\section{Minimum-bias designs: the moment conditions and their smallest cube design}

A first-order polynomial fitted to a curved response carries a bias that repeating the runs does not remove. The placement of the runs determines this bias. The condition for the smallest average bias is derived first for general polynomials. It is then solved for a deposition rate that is quadratic in three factors.

\subsection{The general condition}

Let the true mean response at the point $x$ be
\begin{equation}
\eta(x)=f_1(x)^{\mathsf T}\beta_1+f_2(x)^{\mathsf T}\beta_2 ,
\label{eq:truth}
\end{equation}
where the fitted model contains the functions $f_1$ alone. Observations at the runs $x_1,\dots,x_N$ are $y_t=\eta(x_t)+\varepsilon_t$ with $\mathrm E\,\varepsilon_t=0$. The matrices $X_1$ and $X_2$ have the rows $f_1(x_t)^{\mathsf T}$ and $f_2(x_t)^{\mathsf T}$. The design moments and the region moments are
\begin{equation}
M_{ij}=\frac1N X_i^{\mathsf T}X_j ,\qquad
W_{ij}=\int_{\mathcal R} f_i(x)f_j(x)^{\mathsf T}\,w(x)\,dx ,
\end{equation}
where $w\ge 0$ is a weight on the region $\mathcal R$ with integral 1. Both $M_{11}$ and $W_{11}$ are assumed nonsingular, so that $W_{11}$ is positive definite.

Ordinary least squares gives $b_1=(X_1^{\mathsf T}X_1)^{-1}X_1^{\mathsf T}y$, and therefore
\begin{equation}
\mathrm E\,b_1=\beta_1+A\beta_2 ,\qquad A=M_{11}^{-1}M_{12}.
\label{eq:alias}
\end{equation}
The bias of the prediction is $f_1^{\mathsf T}A\beta_2-f_2^{\mathsf T}\beta_2$. Its squared average over the region is
\begin{equation}
B=\beta_2^{\mathsf T}\left(A^{\mathsf T}W_{11}A-A^{\mathsf T}W_{12}-W_{12}^{\mathsf T}A+W_{22}\right)\beta_2 .
\end{equation}
With $A_*=W_{11}^{-1}W_{12}$ and $D=A-A_*$, completing the square yields
\begin{equation}
B=\beta_2^{\mathsf T}\left(W_{22}-W_{12}^{\mathsf T}W_{11}^{-1}W_{12}\right)\beta_2
+\beta_2^{\mathsf T}D^{\mathsf T}W_{11}D\,\beta_2 .
\label{eq:split}
\end{equation}
The first term does not depend on the design. The second is nonnegative, and since $W_{11}$ is positive definite it vanishes for every $\beta_2$ if and only if $D=0$. Hence $B$ attains its lower bound for every $\beta_2$ if and only if
\begin{equation}
M_{11}^{-1}M_{12}=W_{11}^{-1}W_{12}.
\label{eq:bd}
\end{equation}
This is the Box--Draper condition. The equalities $M_{11}=W_{11}$ and $M_{12}=W_{12}$ together are sufficient for it.

\subsection{A quadratic deposition rate over a cube}

Let three process settings, say temperature, pressure and precursor flow, be coded by subtracting the centre of each range and dividing by its half-width. The region is then the cube $-1\le x_i\le 1$, and $w=1/8$ is uniform. The fitted and omitted functions are
\begin{equation}
f_1=(1,x_1,x_2,x_3)^{\mathsf T},\qquad
f_2=(x_1^2,x_2^2,x_3^2,x_1x_2,x_1x_3,x_2x_3)^{\mathsf T},
\end{equation}
with $\beta_1=(\beta_0,\beta_{1},\beta_{2},\beta_{3})^{\mathsf T}$ in components and $\beta_2=(\beta_{11},\beta_{22},\beta_{33},\beta_{12},\beta_{13},\beta_{23})^{\mathsf T}$. Below, a scalar $\beta_i$ denotes the slope in factor $i$.

Odd moments of the cube vanish, and the average of $x_i^2$ is $1/3$. Thus
\begin{equation}
W_{11}=\mathrm{diag}\left(1,\tfrac13,\tfrac13,\tfrac13\right),\qquad
A_*=\begin{pmatrix}\tfrac13&\tfrac13&\tfrac13&0&0&0\\0&0&0&0&0&0\\0&0&0&0&0&0\\0&0&0&0&0&0\end{pmatrix}.
\label{eq:target}
\end{equation}
The part of the quadratic that no first-order polynomial can represent in the region average is
\begin{equation}
r(x)=\sum_i\beta_{ii}\left(x_i^2-\tfrac13\right)+\sum_{i<j}\beta_{ij}x_ix_j .
\label{eq:rem}
\end{equation}
The average of $(x_i^2-1/3)^2$ is $1/5-1/9=4/45$, that of $(x_ix_j)^2$ is $1/9$, and all cross products average to zero. The lower bound is therefore
\begin{equation}
B_{\min}=\frac{4}{45}\sum_i\beta_{ii}^2+\frac19\sum_{i<j}\beta_{ij}^2 .
\label{eq:bmin}
\end{equation}

\subsection{Six runs solve the problem}

Place one run at each of the six points $\pm\rho\,e_i$, where $e_i$ is the unit vector of factor $i$ and $\rho>0$. All first and third moments vanish by symmetry, as do the mixed second moments. The average of $x_i^2$ over the runs is $2\rho^2/6=\rho^2/3$. The first row of $A$ is then $(\rho^2/3)(1,1,1,0,0,0)$, and its other rows are zero. With $T=\beta_{11}+\beta_{22}+\beta_{33}$, equation~\eqref{eq:split} becomes
\begin{equation}
B(\rho)=B_{\min}+\left(\frac{\rho^2-1}{3}\right)^2T^2 .
\label{eq:axial}
\end{equation}
The bound is reached for every $\beta_2$ at $\rho=1$, which puts the runs at the centres of the six faces of the cube. There $M_{11}=W_{11}$ and $M_{12}=W_{12}$, in agreement with the general statement.

For numbers, consider a model deposition process with these assumed coefficients, all in nm/s: $\beta_0=2.00$; $\beta_1=0.30$, $\beta_2=0.15$, $\beta_3=0.20$ for the slopes; $\beta_{11}=0.12$, $\beta_{22}=0.08$, $\beta_{33}=0.04$ for the curvatures; and $\beta_{12}=0.06$, $\beta_{13}=0.05$, $\beta_{23}=0.08$ for the interactions. The expected rates at the face centres are as follows.
\begin{center}
\begin{tabular}{lcc}
\hline
Factor moved & rate at $+1$ (nm/s) & rate at $-1$ (nm/s)\\
\hline
$x_1$ & 2.42 & 1.82\\
$x_2$ & 2.23 & 1.93\\
$x_3$ & 2.24 & 1.84\\
\hline
\end{tabular}
\end{center}
Since $X_1^{\mathsf T}X_1=\mathrm{diag}(6,2,2,2)$, the expected intercept is the mean of the six rates, 2.08 nm/s. Each expected slope is half the difference in its row: 0.300, 0.150 and 0.200 nm/s. The slopes equal the true $\beta_i$. The intercept equals $\beta_0+T/3$, which is also the average of the true rate over the cube.

The difference between the true rate and the expected fit is thus $r(x)$ of equation~\eqref{eq:rem}. Its root-mean-square value over the cube is $\sqrt{B_{\min}}=0.0581$ nm/s. At the corner $(1,1,1)$ the difference is 0.350 nm/s, which exceeds the root-mean-square value: the condition minimises an average, and does not equalise the bias over the region.

How much does the average bias grow if the six runs are moved along their axes away from the face centres? The plot shows $\sqrt{B(\rho)}$ from equation~\eqref{eq:axial}, with the coefficients of the model process held fixed. The curve touches the lower bound only at $\rho=1$ and is flat there, so a small displacement adds little bias, while a large one in either direction raises it well above the bound.

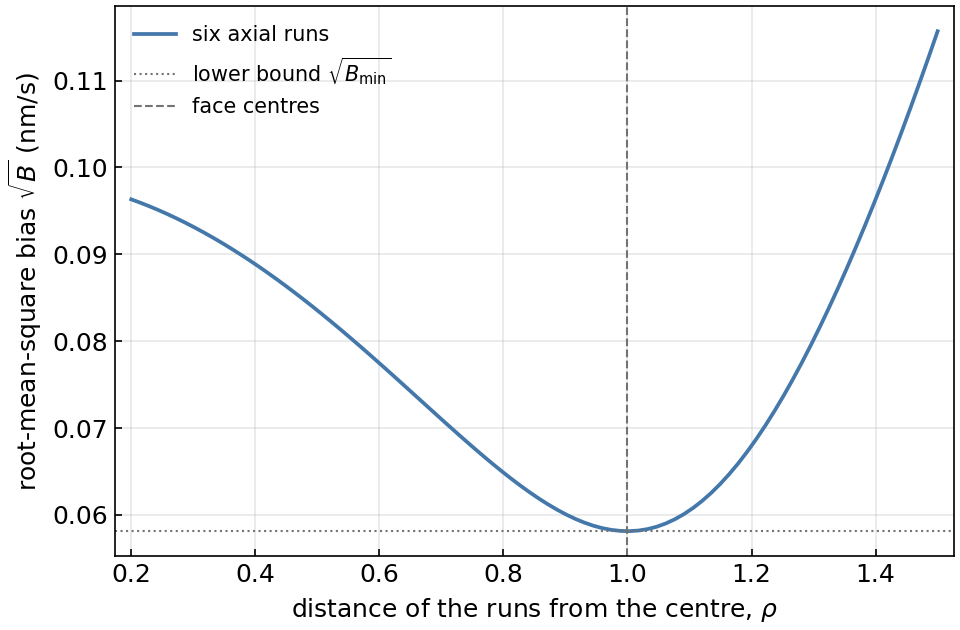

\subsection{No smaller design suffices}

Six is the smallest possible number of runs for this problem, even if runs outside the cube are admitted. To prove it, write condition~\eqref{eq:bd} as
\begin{equation}
X_1^{\mathsf T}(X_2-X_1A_*)=0 .
\label{eq:orth}
\end{equation}
The columns of $X_2-X_1A_*$ list the values of $x_i^2-1/3$ and $x_ix_j$ at the runs. These are the entries of the symmetric matrices
\begin{equation}
R_t=x_tx_t^{\mathsf T}-\tfrac13 I ,\qquad t=1,\dots,N .
\end{equation}
Equation~\eqref{eq:orth} says that each entry, read as a vector over the runs, is orthogonal to the four independent columns of $X_1$. Nonsingularity of $M_{11}$ requires $N\ge4$.

For $N=4$ the orthogonal complement contains the zero vector alone. Then $R_t=0$, and the matrix $x_tx_t^{\mathsf T}$, whose rank is at most 1, would equal $I/3$, whose rank is 3. This is impossible.

For $N=5$ the complement is spanned by a single vector $u$, so $R_t=u_tC$ with one fixed matrix $C$. No $u_t$ is zero, by the same rank argument. The matrices $x_tx_t^{\mathsf T}=I/3+u_tC$ commute with one another, so any two nonzero points are parallel or perpendicular. Because $X_1$ has rank 4, the points span three dimensions, and they must occupy three perpendicular axes. In these axes $C$ is diagonal. A point at distance $d>0$ on the first axis gives
\begin{equation}
C_{11}=\frac{d^2-1/3}{u_t},\qquad C_{22}=C_{33}=-\frac{1}{3u_t},
\end{equation}
so that $C_{11}\ne C_{33}$. A point on the second axis gives $C_{11}=C_{33}$ by the same reasoning. The contradiction excludes $N=5$, and the face-centre design shows that $N=6$ is attainable.

\subsection{What each moment contributes}

Two other designs each violate one part of the condition. The first places eight runs at the corners $(\pm1,\pm1,\pm1)$. Its first and third moments vanish, but the average of $x_i^2$ is 1 instead of $1/3$. The first row of $D$ is $(2/3)(1,1,1,0,0,0)$, its other rows are zero, and
\begin{equation}
B_{\mathrm{corner}}=B_{\min}+\frac49T^2 .
\label{eq:corner}
\end{equation}
The expected intercept is $\beta_0+T$. In the model process it exceeds the average rate over the cube by $2T/3=0.160$ nm/s.

The second design is a half fraction with four runs $x=a(s_1,s_2,s_1s_2)$, where $s_1,s_2=\pm1$ and $a=1/\sqrt3$. Its first and second moments equal those of the cube, so $M_{11}=W_{11}$. The average of $x_1x_2x_3$, however, is $a^3$ instead of zero. Each slope therefore absorbs the interaction of the other two factors:
\begin{equation}
\mathrm E\,b_{x_1}=\beta_1+a\beta_{23},\quad
\mathrm E\,b_{x_2}=\beta_2+a\beta_{13},\quad
\mathrm E\,b_{x_3}=\beta_3+a\beta_{12}.
\end{equation}
Each shift is squared and multiplied by the region average $1/3$ of $x_i^2$, and $a^2=1/3$. The result is
\begin{equation}
B_{\mathrm{half}}=B_{\min}+\frac19\sum_{i<j}\beta_{ij}^2 ,
\label{eq:half}
\end{equation}
so the interaction part of $B_{\min}$ is doubled. For the model process the three designs compare as follows.
\begin{center}
\begin{tabular}{lccc}
\hline
Design & runs & unmatched moment & $\sqrt B$ (nm/s)\\
\hline
Face centres & 6 & none & 0.0581\\
Half fraction, $a=1/\sqrt3$ & 4 & $x_1x_2x_3$ & 0.0691\\
Corners & 8 & $x_i^2$ & 0.170\\
\hline
\end{tabular}
\end{center}

\subsection{Is moment matching necessary?}

For the full quadratic over the cube it is. Let angle brackets denote averages over the runs and let $m_k=\langle x_k\rangle$. The condition $M_{12}=M_{11}A_*$ reads, column by column,
\begin{equation}
\langle x_i^2\rangle=\tfrac13,\quad
\langle x_kx_i^2\rangle=\tfrac13m_k,\quad
\langle x_ix_j\rangle=0,\quad
\langle x_kx_ix_j\rangle=0\quad(i\ne j),
\end{equation}
for every $k$. Taking $k=i$ in the last equality gives $\langle x_i^2x_j\rangle=0$, while the second gives $\langle x_jx_i^2\rangle=m_j/3$. Hence $m_j=0$ for each factor, and all moments in $M_{11}$ and $M_{12}$ equal those of the cube.

In general it is not. Take one factor on $-1\le x\le1$ with uniform weight, $f_1=(1,x)^{\mathsf T}$ and $f_2=x^2$. Use two runs at $a=1/\sqrt3$ and one at $-a$. Then
\begin{equation}
M_{11}=\begin{pmatrix}1&a/3\\a/3&1/3\end{pmatrix},\quad
M_{12}=\begin{pmatrix}1/3\\a/9\end{pmatrix},\quad
M_{11}^{-1}M_{12}=\begin{pmatrix}1/3\\0\end{pmatrix}=W_{11}^{-1}W_{12}.
\end{equation}
The first and third moments differ from the zero moments of the interval, yet the bias is minimal. At every run $x^2$ equals $1/3$, so the least-squares fit replaces $x^2$ by this constant whatever the number of repetitions at each point. Condition~\eqref{eq:bd} constrains the product $M_{11}^{-1}M_{12}$, and equality of the separate moments follows when the omitted functions supply enough equations, as the full quadratic in three factors does.